# Reading reflectivity as a chain of arrows

Two model films lie on thick copper. Film A has 5 nm of a silica-like cap over 3 nm of Cu₂O; film B has 3 nm of cap over 5 nm of oxide, with the interface roughnesses in reversed order. In the Born approximation (single scattering, no refraction), X-ray reflectivity is proportional to $|F|^2/q^4$, where

$$F(q)=\sum_j a_j e^{iqz_j}.$$

Here $q$ is the momentum transfer, $z_j$ the depth of density step $j$ measured from mid-film, and $a_j$ its height after damping by roughness. Each term is an arrow in the complex plane.

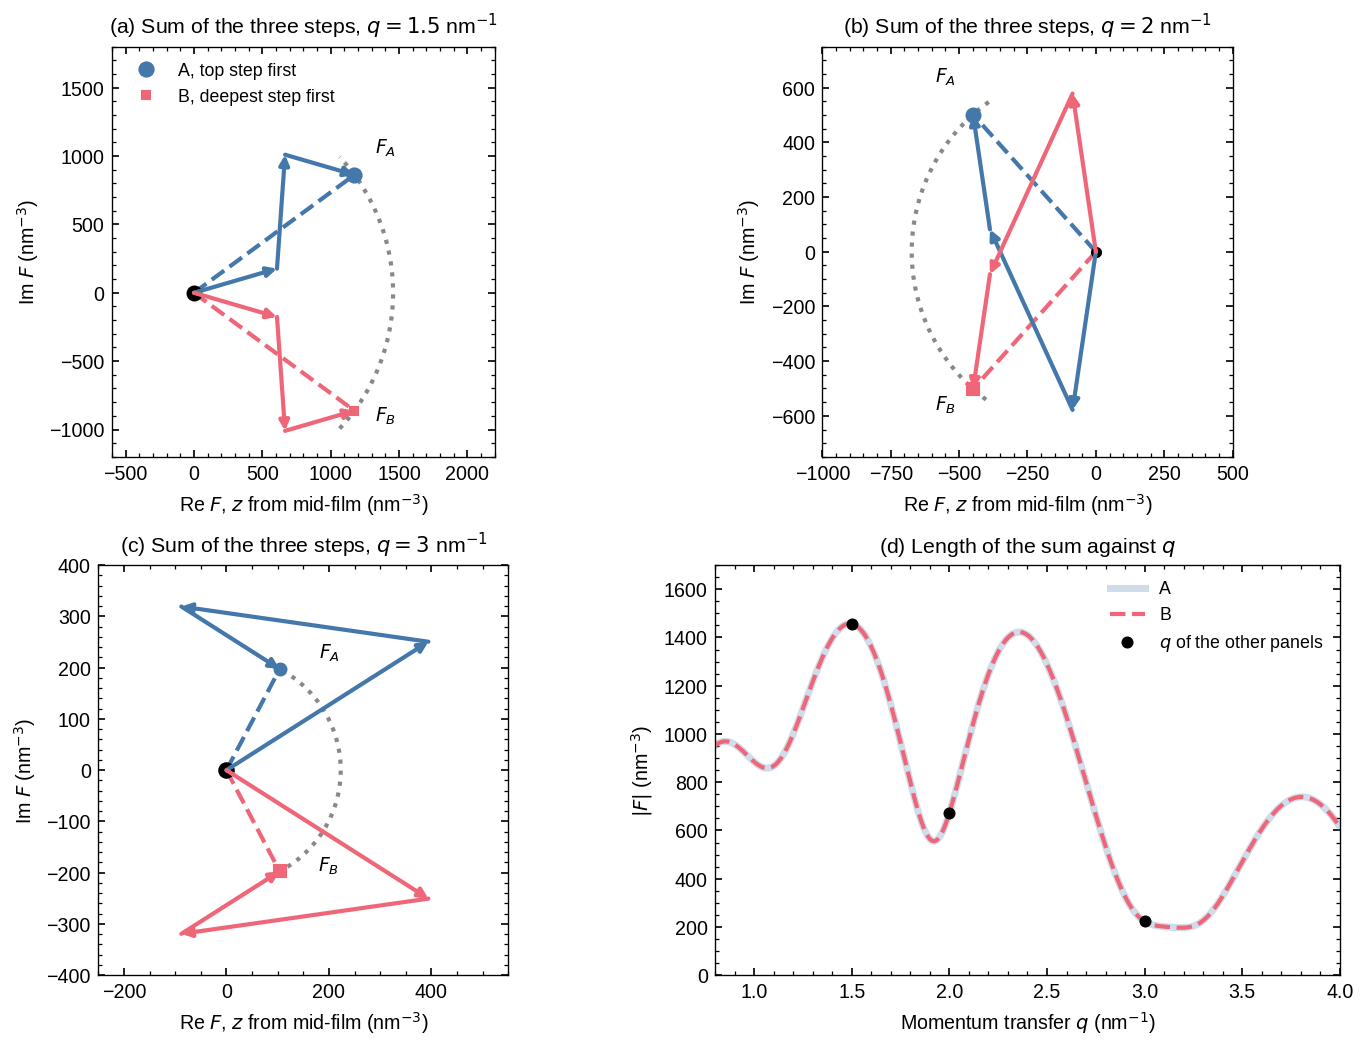

## From depth to direction

Start with the blue chain in panel (c). Its first arrow ends near $(395, 250)$, so it points about $32^\circ$ above the real axis. The second runs from there to about $(-90, 320)$, a direction of about $172^\circ$. The chain has turned $140^\circ$ anticlockwise.

That turn encodes the cap thickness: $q\,\Delta z = 3\times5 = 15$ rad, which is two full turns plus $2.43$ rad, or $139^\circ$. Try the next corner yourself, using the 3 nm of oxide.

Now follow the red chain. It has the same arrow lengths and the same corners, but turns the other way. Red starts with the deepest step, so each arrow is the mirror image of its blue partner. The order of addition doesn't affect the endpoint. The reflection in the real axis is complex conjugation made visible:

$$F_B=F_A^*.$$

Measuring both films' depths from another common origin would rotate both chains about the black dot by the same angle. They would still be mirror images, but in a line tilted with them, and neither dashed line would change length.

## From endpoint to measurement

The dotted arc carries the length of the dashed lines round to the real axis. Read $|F|$ where it crosses that axis in (c), then find the same value at the matching black dot in (d). Reflectivity fixes the radius of this arc, but not where on it the endpoint lies. Panel (d) repeats the comparison at every $q$ drawn.

The arrows also explain why $|F|$ is so small at this $q$. The bare steps, 700, 1000 and 700 nm⁻³, add up to 2400. Roughness shortens the arrows to about 470, 490 and 230, so aligned they would still reach 1190. Compare that with your arc reading: less than a fifth survives. Roughness costs a factor of two, opposing directions more than five.

The exact mirror relies on rounded densities, for which exchanging the thicknesses reverses the density steps, and on the Born approximation. With refraction and absorption included, the reflectivities of A and B differ by 32% rms in $\ln R$ between 0.8 and 4 nm⁻¹. A fit that uses the full theory therefore has information that these arrow lengths lack.